Dear colleague,

You asked how one family of orbitals with a single exponent can describe both the 1s² and the 1s2s state of Li⁺. The family consists of the Coulomb Sturmians, and its key property is orthogonality under the weight $1/r$. I derive that property and its companions here, then apply them to your ion.

**Premises.** I use atomic units, so $k$ is an inverse length in units of $1/a_0$. Fix $k>0$. For integers $n\ge l+1$ let $\chi_{nlm}=r^{-1}u_{nl}(r)Y_{lm}$, with orthonormal $Y_{lm}$ and $u_{nl}$ real, be a solution, regular at the origin and decaying at infinity, of

$$\left[\tfrac12(-\nabla^2+k^2)-\frac{nk}{r}\right]\chi_{nlm}=0 .$$

All members share $k$. The strength $nk$ of the attraction changes with $n$ instead.

## 1. Radial functions

The radial equation is

$$u_{nl}''=\left[\frac{l(l+1)}{r^2}-\frac{2nk}{r}+k^2\right]u_{nl}.$$

Put $x=2kr$ and $u_{nl}=N_{nl}\,x^{l+1}e^{-x/2}w(x)$. Then $xw''+(2l+2-x)w'+(n-l-1)w=0$, which is Laguerre's equation. Its polynomial solution gives

$$u_{nl}=N_{nl}\,x^{l+1}e^{-x/2}L_{n-l-1}^{2l+1}(x),\qquad N_{nl}>0 .$$

## 2. Orthogonality with weight 1/r

Functions with different $l$ or $m$ are orthogonal through $Y_{lm}$. For equal $l,m$, multiply the equation for $u_{nl}$ by $u_{n'l}$, exchange $n$ and $n'$, and subtract:

$$\frac{d}{dr}\left(u_{n'l}u_{nl}'-u_{nl}u_{n'l}'\right)=2k(n'-n)\frac{u_{nl}u_{n'l}}{r}.$$

The bracket on the left vanishes at $r=0$ and at infinity. Integration therefore gives $\int_0^\infty u_{nl}u_{n'l}\,dr/r=0$ for $n\ne n'$.

For $n=n'$, use $dr/r=dx/x$ and the Laguerre norm

$$\int_0^\infty x^{2l+1}e^{-x}\left[L^{2l+1}_{n-l-1}\right]^2dx=\frac{(n+l)!}{(n-l-1)!}.$$

Choosing $N_{nl}^2=k\,(n-l-1)!/[n\,(n+l)!]$ yields

$$\boxed{\;\langle\chi_{n'l'm'}|\tfrac1r|\chi_{nlm}\rangle=\frac kn\,\delta_{n'n}\delta_{l'l}\delta_{m'm}\;}$$

Inserting the defining equation turns this into a second orthogonality relation:

$$\langle\chi_{n'l'm'}|\tfrac12(-\nabla^2+k^2)|\chi_{nlm}\rangle=k^2\,\delta_{n'n}\delta_{l'l}\delta_{m'm}.$$

## 3. Tridiagonal overlap

The ordinary overlap carries one more factor $r=x/2k$ than the weighted one. With $q=n-l-1$ and $\alpha=2l+1$, the Laguerre recurrence reads

$$xL_q^\alpha=-(q+1)L_{q+1}^\alpha+2n\,L_q^\alpha-(q+\alpha)L_{q-1}^\alpha ,$$

because $2q+\alpha+1=2n$. Hence $n$ couples to $n$ and $n\pm1$ alone. The diagonal element is $(1/2k)(2n)(k/n)=1$, so the normalization chosen above is also the usual one. Inserting $N_{nl}N_{n+1,l}$ in the neighbouring element gives

$$S_{n+1,n}=-\frac12\sqrt{\frac{(n-l)(n+l+1)}{n(n+1)}} .$$

For s functions this is $-\tfrac12$. The second relation of Section 2 then supplies the kinetic energy:

$$\langle\chi_{n'lm}|-\tfrac12\nabla^2|\chi_{nlm}\rangle=k^2\left(\delta_{n'n}-\tfrac12S_{n'n}\right).$$

## 4. Completeness

The polynomials $L_q^{2l+1}$ are complete for the weight $x^{2l+1}e^{-x}$, and the $Y_{lm}$ are complete on the sphere. The $\chi_{nlm}$ are therefore complete among functions with finite $\int|f|^2d^3r/r$.

Now let $f$ and $\nabla f$ be square-integrable, which is the condition for a finite kinetic energy. Hardy's inequality, $\|f/r\|\le2\|\nabla f\|$, and the Cauchy–Schwarz inequality make $\int|f|^2d^3r/r$ finite. Suppose $f$ is orthogonal to every $\chi_{nlm}$ in the product $\int(\nabla\chi^*\!\cdot\nabla f+k^2\chi^*f)\,d^3r$. Integrating by parts and using the defining equation, this product equals $2nk\int\chi_{nlm}^*f\,d^3r/r$. All of these vanish, so $f=0$. The discrete set thus spans the finite-kinetic-energy functions without any continuum states. Those functions are dense in the square-integrable ones, so the set spans these too.

## 5. Fock projection

Let $\tilde\chi(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\chi\,d^3r$. Multiplication by $1/r$ becomes a convolution, and the defining equation reads

$$\tfrac12(p^2+k^2)\tilde\chi(\mathbf p)=\frac{nk}{2\pi^2}\int\frac{\tilde\chi(\mathbf q)}{|\mathbf p-\mathbf q|^2}\,d^3q .$$

Map $\mathbf p$ to a point of the unit sphere in four dimensions:

$$U=\left(\frac{2k\mathbf p}{p^2+k^2},\;\frac{k^2-p^2}{k^2+p^2}\right).$$

Let $U'$ be the image of $\mathbf q$. Expanding $2-2U\cdot U'$ gives the distance, and setting $p=k\tan(\omega/2)$ in $d\Omega=\sin^2\!\omega\,d\omega\,d\Omega_{\mathbf p}$ gives the surface element:

$$|U-U'|^2=\frac{4k^2|\mathbf p-\mathbf q|^2}{(p^2+k^2)(q^2+k^2)},\qquad d\Omega=\left(\frac{2k}{p^2+k^2}\right)^3d^3p .$$

Define $\Phi(U)=(p^2+k^2)^2\tilde\chi(\mathbf p)/(4k^{5/2})$. Substitution removes every factor of $k$:

$$\Phi(U)=\frac{n}{2\pi^2}\int\frac{\Phi(U')}{|U-U'|^2}\,d\Omega' .$$

To solve this equation, take $0<t<1$ and expand

$$\frac1{1-2t\,U\cdot U'+t^2}=\sum_{\lambda=0}^\infty t^\lambda C^1_\lambda(U\cdot U'),\qquad C^1_\lambda(U\cdot U')=\frac{2\pi^2}{\lambda+1}\sum_\mu Y_{\lambda\mu}(U)Y^*_{\lambda\mu}(U').$$

Here $C^1_\lambda$ are Gegenbauer polynomials and $Y_{\lambda\mu}$ the orthonormal four-dimensional harmonics of degree $\lambda$. For $t\ge\tfrac12$ the left side is bounded by $2/|U-U'|^2$, which is integrable on this three-dimensional surface. The limit $t\to1$ may therefore be taken under the integral, and the kernel $1/|U-U'|^2$ has eigenvalue $2\pi^2/(\lambda+1)$ on $Y_{\lambda\mu}$.

Projecting the equation for $\Phi$ on $Y_{\lambda\mu}$ gives $[1-n/(\lambda+1)]\langle Y_{\lambda\mu}|\Phi\rangle=0$, so $\Phi$ has degree $\lambda=n-1$. The Fourier transform preserves $l$ and $m$, and each pair with $l\le n-1$ occurs once in that degree. Hence $\chi_{nlm}$ maps, up to a phase, onto the harmonic labelled $(n-1,l,m)$. Its norm follows from the surface element and Section 2:

$$\int|\Phi|^2d\Omega=\frac1{2k^2}\int(p^2+k^2)|\tilde\chi|^2d^3p=1 .$$

## 6. Li⁺: 1s² and 1s2s

Take a fixed point nucleus with $Z=$ 3 and the nonrelativistic Hamiltonian $h(1)+h(2)+1/r_{12}$, where $h=-\tfrac12\nabla^2-Z/r$. Write $\chi_1,\chi_2$ for the s functions with $n=1,2$:

$$u_1=2k^{3/2}r\,e^{-kr},\qquad u_2=2k^{3/2}r(1-kr)e^{-kr}.$$

Sections 2 and 3 give the one-electron elements at once:

$$h_{11}=\tfrac12k^2-Zk,\qquad h_{22}=\tfrac12k^2-\tfrac12Zk,\qquad h_{12}=\tfrac14k^2,\qquad S_{12}=-\tfrac12 .$$

For the repulsion, put $s=kr$. For s functions $1/r_{12}$ averages over angles to $1/\max(r_1,r_2)$. The densities $\chi_1^2$ and $\chi_1\chi_2$ then produce the potentials $k\,v_{11}$ and $k\,v_{12}$, with

$$v_{11}=\frac1s-e^{-2s}\left(1+\frac1s\right),\qquad v_{12}=-\frac1{2s}+e^{-2s}\left(s+1+\frac1{2s}\right).$$

Let $(ab|cd)$ denote the repulsion between $\chi_a\chi_b$ and $\chi_c\chi_d$. With $\int_0^\infty s^je^{-4s}ds=j!/4^{j+1}$,

$$\begin{aligned}
(11|11)&=k\left[1-4\int_0^\infty(s+s^2)e^{-4s}ds\right]=\tfrac58k,\\
(11|22)&=k\left[\tfrac12-4\int_0^\infty(s-s^2-s^3+s^4)e^{-4s}ds\right]=\tfrac38k,\\
(12|12)&=k\left[0+4\int_0^\infty\left(\tfrac s2+\tfrac{s^2}2-s^4\right)e^{-4s}ds\right]=\tfrac3{32}k .
\end{aligned}$$

The leading terms $1$, $\tfrac12$ and $0$ are the weighted integrals of Section 2.

**1s², singlet.** The trial function $\chi_1(1)\chi_1(2)$ has energy

$$E_S(k)=2h_{11}+(11|11)=k^2-\left(2Z-\tfrac58\right)k .$$

Its minimum lies at $k=Z-\tfrac5{16}$, where $E_S=-(Z-\tfrac5{16})^2$.

**1s2s, triplet.** The spatial function is $\chi_1(1)\chi_2(2)-\chi_2(1)\chi_1(2)$, with squared norm $2(1-S_{12}^2)$. Its energy is

$$E_T(k)=\frac{h_{11}+h_{22}-2S_{12}h_{12}+(11|22)-(12|12)}{1-S_{12}^2}=\tfrac53k^2-\left(2Z-\tfrac38\right)k .$$

Its minimum lies at $k=\tfrac3{10}(2Z-\tfrac38)$, where $E_T=-\tfrac3{20}(2Z-\tfrac38)^2$.

The triplet reaches its minimum at a smaller $k$ and a higher energy than the singlet. The curves show $E_T(k)$ and $E_S(k)$ for $Z=$ 3, with vertical lines at the two optimal exponents.

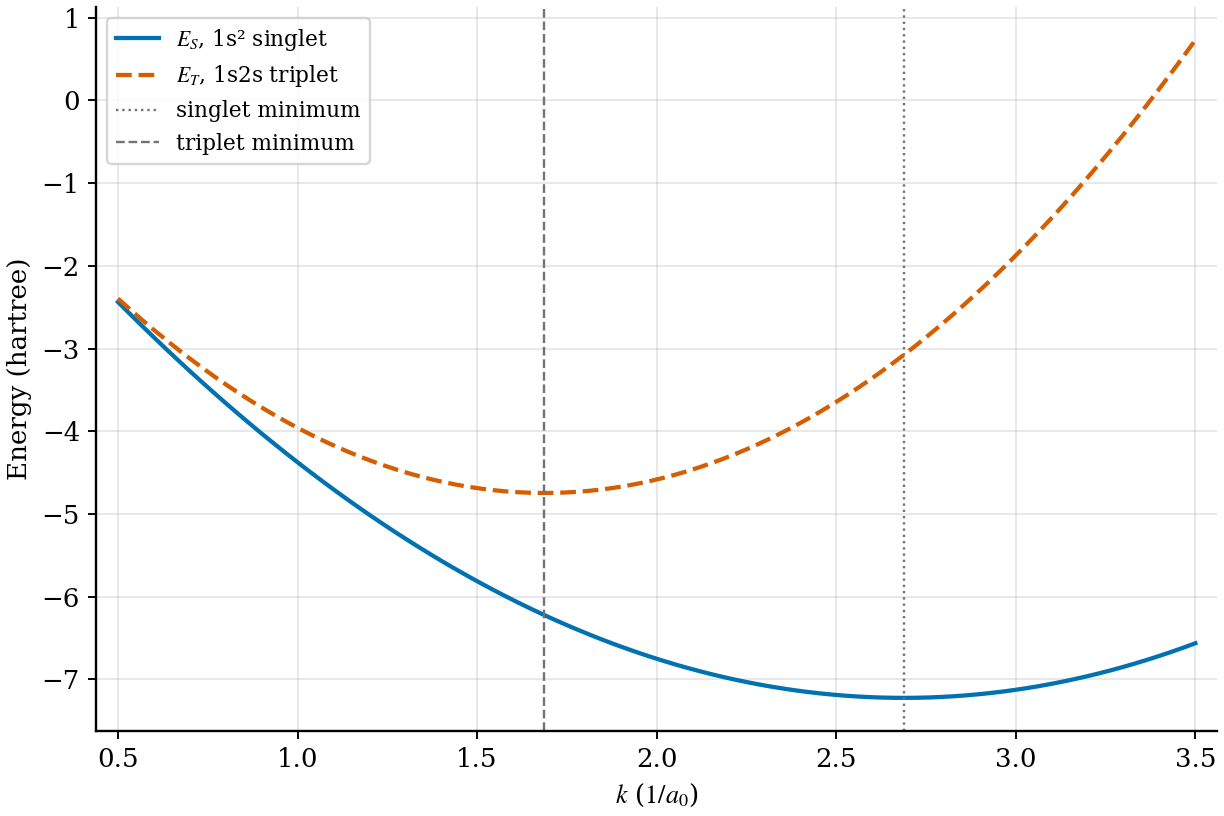

| State | $k$ ($1/a_0$) | Energy (hartree) |
|---|---|---|
| 1s², singlet | 2.6875 | −7.2227 |
| 1s2s, triplet | 1.6875 | −4.7461 |

By the variational theorem, each energy is an upper bound to the lowest level of its spin symmetry for this Hamiltonian. Their difference, 67.39 eV, is this model's excitation energy. As a difference of two upper bounds, it is not itself a bound.